Adiabatic elimination in a far-detuned Λ system

1. Premises and conventions

A Λ system has two ground states |1⟩, |2⟩ and one excited state |e⟩. They are orthonormal, with energies ħν₁, ħν₂, ħν_e. Two classical fields of frequencies ω₁, ω₂ drive the system. Frequencies and detunings are angular. The index j runs over 1, 2 and the index n over 1, 2, e.

P1. The three states span the state space. Field j couples |j⟩ to |e⟩ and couples no other pair. The coupling has the rotating-wave form, with constant, nonzero, complex Rabi frequencies Ω_j:

H_lab/ħ = Σ_n ν_n |n⟩⟨n| + ½ Σ_j [Ω_j exp(−iω_j t) |e⟩⟨j| + h.c.].   (1)

P2. Spontaneous emission obeys a Lindblad equation with jump operators L_j = √Γ_j |j⟩⟨e|. The population of |e⟩ decays at the rate Γ = Γ₁ + Γ₂ > 0. There is no other relaxation.

P3. The fields are switched on at t = 0, when the state lies in the span of |1⟩ and |2⟩, called the ground space.

P4. Define the detuning of each field, the one-photon detuning Δ and the two-photon detuning δ by

Δ_j = ω_j − (ν_e − ν_j),   Δ = (Δ₁ + Δ₂)/2,   δ = Δ₁ − Δ₂.   (2)

Thus Δ_j > 0 means that field j lies above its resonance. The drive is far detuned: |Ω₁|, |Ω₂|, Γ and |δ| are all much smaller than |Δ|.

Sections 2 to 6 use P1 to P3. P4 enters in section 7. The symbol ‖·‖ is the Euclidean norm of a vector or the operator norm of a matrix, and ‖·‖₁ is the trace norm.

2. Rotating frame

Write the laboratory amplitude of |n⟩ as c_n exp(−iθ_n t), with

θ_e = ν_e + Δ,   θ_j = θ_e − ω_j.

Since θ_e − θ_j = ω_j, the time dependence of the couplings cancels. Each diagonal element ν_n becomes ν_n − θ_n. This equals −Δ for |e⟩ and Δ_j − Δ for |j⟩, that is +δ/2 for |1⟩ and −δ/2 for |2⟩. Hence

H/ħ = (δ/2)(|1⟩⟨1| − |2⟩⟨2|) − Δ |e⟩⟨e| + ½ Σ_j (Ω_j |e⟩⟨j| + Ω_j* |j⟩⟨e|).   (3)

Each L_j acquires a phase factor, which cancels in L_j ρ L_j† and in L_j†L_j. The dissipator is therefore unchanged.

3. Separating the emission events

From P2, Σ_j L_j†L_j = Γ|e⟩⟨e| and Σ_j L_j ρ L_j† = Γρ_ee Q, where

Q = (Γ₁|1⟩⟨1| + Γ₂|2⟩⟨2|)/Γ

is the state just after an emission. The Lindblad equation becomes

dρ/dt = −i(Kρ − ρK†) + Γρ_ee Q,   K = H/ħ − (iΓ/2)|e⟩⟨e|.   (4)

Write its right side as (M + J)ρ, with Jρ = Γρ_ee Q. Differentiate exp[(M + J)(t − s)] exp(Ms) with respect to s and integrate from 0 to t:

exp[(M + J)t] = exp(Mt) + ∫₀ᵗ exp[(M + J)(t − s)] J exp(Ms) ds.

The map exp(Mt) sends ρ to UρU†, with U(t) = exp(−iKt). Therefore

ρ(t) = U(t)ρ(0)U†(t) + ∫₀ᵗ w(s) ρ^Q(t − s) ds.   (5)

Here ρ^Q is the solution of (4) that starts in Q, and

P(t) = tr[Uρ(0)U†],   w(t) = Γ⟨e|Uρ(0)U†|e⟩ = −dP/dt.

P(t) is the probability of no emission up to t, and w is the probability density of the first emission time. By (5), U and Q determine the whole evolution. We eliminate |e⟩ from U first and restore the emissions afterwards.

4. The effective generator

Take a normalised pure initial state; mixed states follow by linearity. Write ψ(t) = U(t)ψ(0) = (c, c_e), where c is the column of the two ground amplitudes. Define

v = ½(Ω₁, Ω₂), a row,   D = diag(δ/2, −δ/2),   z = Δ + iΓ/2,

g = ‖v‖ = ½√(|Ω₁|² + |Ω₂|²),   η = g/|z|.

The equation i dψ/dt = Kψ then reads

i dc/dt = Dc + v†c_e,   (6a)
i dc_e/dt = vc − z c_e.   (6b)

The right side of (6b) vanishes for c_e = vc/z. Inserting this value in (6a) suggests a two-level evolution, which we define by

i df/dt = K_eff f,   f(0) = c(0),   K_eff = D + v†v/z.   (7)

Section 5 bounds the difference between f and c. Three properties are needed for it.

First, 1/z = (Δ − iΓ/2)/|z|² splits K_eff into Hermitian and anti-Hermitian parts:

K_eff = H_eff/ħ − (iΓ/2) v†v/|z|²,   H_eff/ħ = D + (Δ/|z|²) v†v.   (8)

Second, neither evolution increases the norm, because (6) and (8) give

d‖ψ‖²/dt = −Γ|c_e|²,   d‖f‖²/dt = −Γ|vf|²/|z|².   (9)

So ‖c‖ ≤ 1 and ‖f‖ ≤ 1. Since |vf| ≤ g‖f‖, the effective no-emission probability P_eff = ‖f‖² obeys P_eff(t) ≥ exp(−Γη²t).

Third, ‖v†v‖ = g², so the triangle inequality gives

‖K_eff‖ ≤ κ,   κ = |δ|/2 + g²/|z|.   (10)

5. Error of the amplitudes

Lemma. Let i dy/dt = Gy + r(t), with G constant and ‖exp(−iGt)‖ ≤ 1 for t ≥ 0. Variation of constants gives

y(t) = exp(−iGt) y(0) − i ∫₀ᵗ exp[−iG(t − s)] r(s) ds,

and hence

‖y(t)‖ ≤ ‖y(0)‖ + ∫₀ᵗ ‖r(s)‖ ds.   (11)

By (9), the lemma applies to G = K and to G = K_eff.

Step 1: the excited amplitude. Form the three-component vector φ = (f, vf/z). Equations (6) and (7) give

Kφ = (Df + v†vf/z, vf − vf) = (K_eff f, 0),
i dφ/dt = (K_eff f, vK_eff f/z).

The difference χ = ψ − φ therefore obeys

i dχ/dt = Kχ − (0, vK_eff f/z).

The source has norm at most ηκ. By P3, χ(0) = (0, −vc(0)/z), with norm at most η. The lemma gives ‖χ(t)‖ ≤ η(1 + κt). The excited component of φ has modulus at most η, so

|c_e(t)| ≤ X(t),   X(t) = η(2 + κt).   (12)

Step 2: the ground amplitudes. Form the two-component vector u = c + v†c_e/z. Add v†/z times (6b) to (6a). The terms v†c_e cancel:

i du/dt = Dc + v†vc/z = K_eff c = K_eff u − K_eff v†c_e/z.

By P3, u(0) = c(0) = f(0). So u − f starts at zero and obeys the equation of the lemma with G = K_eff and a source of norm at most κηX. Thus

‖u − f‖ ≤ κη ∫₀ᵗ X(s) ds = η²(2κt + κ²t²/2).

Also ‖c − u‖ ≤ ηX = η²(2 + κt). Adding the two bounds,

‖c(t) − f(t)‖ ≤ A(t),   A(t) = η²(2 + 3κt + κ²t²/2).   (13)

Step 3: the no-emission probability. We have P − P_eff = ‖c‖² − ‖f‖² + |c_e|². The difference of the first two terms has modulus at most (‖c‖ + ‖f‖)‖c − f‖ ≤ 2·A(t). Hence

|P(t) − P_eff(t)| ≤ Y(t),   Y(t) = 2·A(t) + X(t)².   (14)

At fixed κt, both A and Y are of order η².

6. Restoring the emissions

Replace c_e by vf/z in the emission term as well. This defines an equation for a density matrix σ on the ground space:

dσ/dt = −i(K_eff σ − σK_eff†) + Γ (vσv†/|z|²) Q.   (15)

By (8), it is a Lindblad equation with Hamiltonian H_eff and jump operators √Γ_j |j⟩v/z. It therefore preserves trace and positivity. It has the structure of (4), so its solution has the form (5), with exp(−iK_eff t) in place of U, w_eff = −dP_eff/dt in place of w, and σ^Q in place of ρ^Q.

Let ρ_g be the ground block of ρ, and take σ(0) = ρ_g(0). Subtracting the two forms of (5) gives

ρ_g(t) − σ(t) = (cc† − ff†) + ∫₀ᵗ w(s) [ρ_g^Q − σ^Q](t − s) ds + ∫₀ᵗ [w − w_eff](s) σ^Q(t − s) ds.

Let m(t) be the largest value of ‖ρ_g − σ‖₁ over all initial states in the ground space and all times up to t. By convexity it is enough to bound the three terms for pure initial states.

(a) The first term has trace norm at most (‖c‖ + ‖f‖)‖c − f‖ ≤ 2·A(t).

(b) The second has trace norm at most (1 − P)m, since w ≥ 0 integrates to 1 − P. By (14), P ≥ exp(−Γη²t) − Y.

(c) Integrate the third by parts, using w − w_eff = −d(P − P_eff)/ds and P(0) = P_eff(0) = 1. The boundary term has trace norm at most Y. Equation (15) and Γ ≤ 2|z| give ‖dσ/dt‖₁ ≤ 2κ + Γη² ≤ 4κ. The remaining integral thus contributes at most 4κtY.

The bounds grow with t, so they cover all earlier times too. Sum them and solve for m:

m(t) ≤ [2·A + (1 + 4κt)Y] / [exp(−Γη²t) − Y],   (16)

provided the denominator is positive. Since Γη²t ≤ 2κt, the denominator stays away from zero as η → 0 at fixed κt. In that limit (15) reproduces the ground block of (4), emissions included, with an error of order η².

7. The far-detuned limit

P4 gives η ≪ 1 and κ/|z| = |δ|/(2|z|) + η² ≪ 1. From (13), A ≤ 2η²(1 + κt)². The amplitude error is therefore small for all times with η(1 + κt) ≪ 1.

The eliminated coupling v†v/z has norm η²|z|, so the phase it can accumulate in a time t has the scale η²|z|t. Relative to this scale the error bound is

A/(η²|z|t) = 2/(|z|t) + 3κ/|z| + κ²t/(2|z|).

This ratio is small for 1/|z| ≪ t ≪ |z|/κ². Such a window exists because κ ≪ |z|, and this is where the condition on δ is used.

Finally, |z|² = Δ²[1 + Γ²/(4Δ²)]. Replacing |z|² by Δ² in (8) and (15) changes the coefficients by the relative amount Γ²/(4Δ²), which is small by P4. The elements of v†v are (v†v)_jk = Ω_j*Ω_k/4. Insert them in (8).

Result. Under P1 to P4, the ground states obey the Lindblad equation (15), which includes scattering, with the error bound (16). After the replacement just made, the Hamiltonian in that equation is

H_eff/ħ = (δ/2 + S₁)|1⟩⟨1| + (−δ/2 + S₂)|2⟩⟨2| + ½(Ω_R |2⟩⟨1| + Ω_R* |1⟩⟨2|),   (17)

with Raman frequency and light shifts

Ω_R = Ω₁Ω₂*/(2Δ),   S_j = |Ω_j|²/(4Δ).   (18)

The residual scattering rate is the trace of the last term of (15). For a system in |j⟩ it is

γ_j = Γ|Ω_j|²/(4Δ²),   (19)

and for a general ground state it is

γ = γ₁σ₁₁ + γ₂σ₂₂ + (Γ/(2Δ²)) Re(Ω₁Ω₂* σ₁₂).   (20)

The shifts have the sign of Δ, so fields below resonance lower the ground levels. The phase of Ω_R is set by the phase difference of the two fields and the sign of Δ. Equations (18) and (19) give γ_j/|S_j| = Γ/|Δ| ≪ 1.

8. Consequences

Raman oscillations. Apart from a multiple of the identity, (17) is a traceless matrix with diagonal elements ±δ′/2, where

δ′ = δ + S₁ − S₂.

The square of this matrix is W²/4 times the identity, with W = √(|Ω_R|² + δ′²). Its propagator is therefore cos(Wt/2) times the identity, minus (2i/W) sin(Wt/2) times the matrix. Under H_eff alone, a system starting in |1⟩ reaches |2⟩ with probability

p₂(t) = (|Ω_R|²/W²) sin²(Wt/2).   (21)

Complete transfer requires δ′ = 0. The light shifts thus move the Raman resonance to δ = S₂ − S₁.

Bright and dark states. Define the orthonormal pair

|b⟩ = ½(Ω₁*|1⟩ + Ω₂*|2⟩)/g,   |d⟩ = ½(Ω₂|1⟩ − Ω₁|2⟩)/g.

Then v|b⟩ = g, v|d⟩ = 0 and v†v = g²|b⟩⟨b|. The bright state |b⟩ scatters at the rate γ_b = Γη², which becomes γ₁ + γ₂ under P4. For the dark state |d⟩ the interference term in (20) cancels the other two.

At δ = 0 the dark state decouples from (6). The pair |b⟩, |e⟩ has eigenvalues λ that satisfy λ(λ + z) = g². The root that vanishes with g is, for 2η < 1,

λ = (z/2)[√(1 + 4g²/z²) − 1] = g²/z − g⁴/z³ + … .   (22)

The first term is the bright eigenvalue of K_eff. The second is smaller in modulus by the factor η².

Cost of a π pulse. Take δ = 0, Ω₁ = Ω₂ = Ω real and positive, and Γ₁ = Γ₂. Then |1⟩ = (|b⟩ + |d⟩)/√2 and |2⟩ = (|b⟩ − |d⟩)/√2, and Q is half the identity on the ground space. Keeping |z|² in full,

K_eff = (Ω_b − iγ_b/2)|b⟩⟨b|,   Ω_b = g²Δ/|z|²,

and Ω_b becomes Ω_R under P4. Start in |1⟩. The dark half of the norm is constant and the bright half decays, so

P_eff(t) = ½[1 + exp(−γ_b t)].

Q has no element between |b⟩ and |d⟩. Equation (15) therefore gives σ_bd = ½ exp(−iΩ_b t − γ_b t/2). With unit trace, σ₂₂ = ½ − Re σ_bd, or

σ₂₂(t) = ½[1 − exp(−γ_b t/2) cos(Ω_b t)].   (23)

A π pulse lasts t_π = π/|Ω_b|, and γ_b t_π = πΓ/|Δ|. The probability of at least one emission and the final population are

p_sc = 1 − P_eff(t_π) = ½[1 − exp(−πΓ/|Δ|)],   (24)
σ₂₂(t_π) = ½[1 + exp(−πΓ/(2|Δ|))].   (25)

To first order in Γ/|Δ|, p_sc = πΓ/(2|Δ|) and 1 − σ₂₂ = πΓ/(4|Δ|). Neither (24) nor (25) depends on Ω: a stronger drive shortens the pulse and raises the scattering rate by the same factor. The product κt_π = π|z|/|Δ| is also independent of Ω. At fixed Δ and Γ the error bounds therefore vanish as Ω² for weak drive, while p_sc stays fixed.

9. Numerical illustration: a model silicon-vacancy centre

Model a silicon-vacancy centre in diamond by P1 to P4. The states |1⟩ and |2⟩ stand for two ground sublevels and |e⟩ for one optically excited level. All parameters are assumed, and the results belong to the model:

Γ/2π = 100 MHz, with Γ₁ = Γ₂,
Δ/2π = 20 GHz, with δ = 0,
Ω₁/2π = Ω₂/2π = 200 MHz.

The small parameters are η = 0.00707 and Γ/Δ = 0.00500. Equations (18) and (19) give

Raman frequency: Ω_R/2π = 1 MHz,
light shifts: S₁/2π = S₂/2π = 0.500 MHz,
scattering rates: γ₁ = γ₂ = 1.57 × 10⁴ s⁻¹.

The shifts are equal, so δ = 0 is the Raman resonance. The π pulse lasts t_π = 500 ns. At that time the bounds (13) and (14) are A = 8.18 × 10⁻⁴ and Y = 0.00296.

For comparison, solve the three-level equations (4) and (6) by matrix exponentiation, starting in |1⟩. At t = t_π:

Probability of at least one emission: 0.00779 from (24), and 0.00782 with three levels.
Population of |2⟩: 0.99609 from (25), and 0.99605 with three levels.

The amplitude error ‖c − f‖ is 1.2 × 10⁻⁴, below A. The two emission probabilities differ by 2.3 × 10⁻⁵, below Y. Since Y is smaller than p_sc, the bound (14) resolves the scattering loss. The model pulse transfers the population to |2⟩ with an error of 0.0039 according to (25).

How strong can the drive be before the bound (14) no longer resolves the scattering loss? The figure shows p_sc, the bounds A and Y, and the actual errors against the three-level solution at t = t_π, as functions of Ω = Ω₁ = Ω₂ at fixed Δ/2π = 20 GHz, Γ/2π = 100 MHz and δ = 0. While p_sc stays constant, the errors and their bounds grow as Ω², and Y reaches p_sc at Ω/2π = 320 MHz, although the actual error |P − P_eff| remains well below p_sc over the whole range.

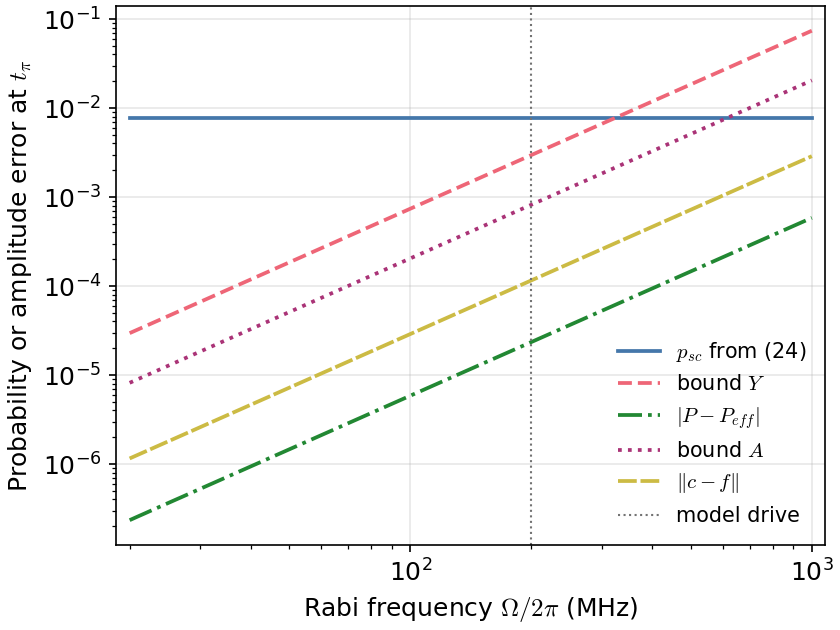

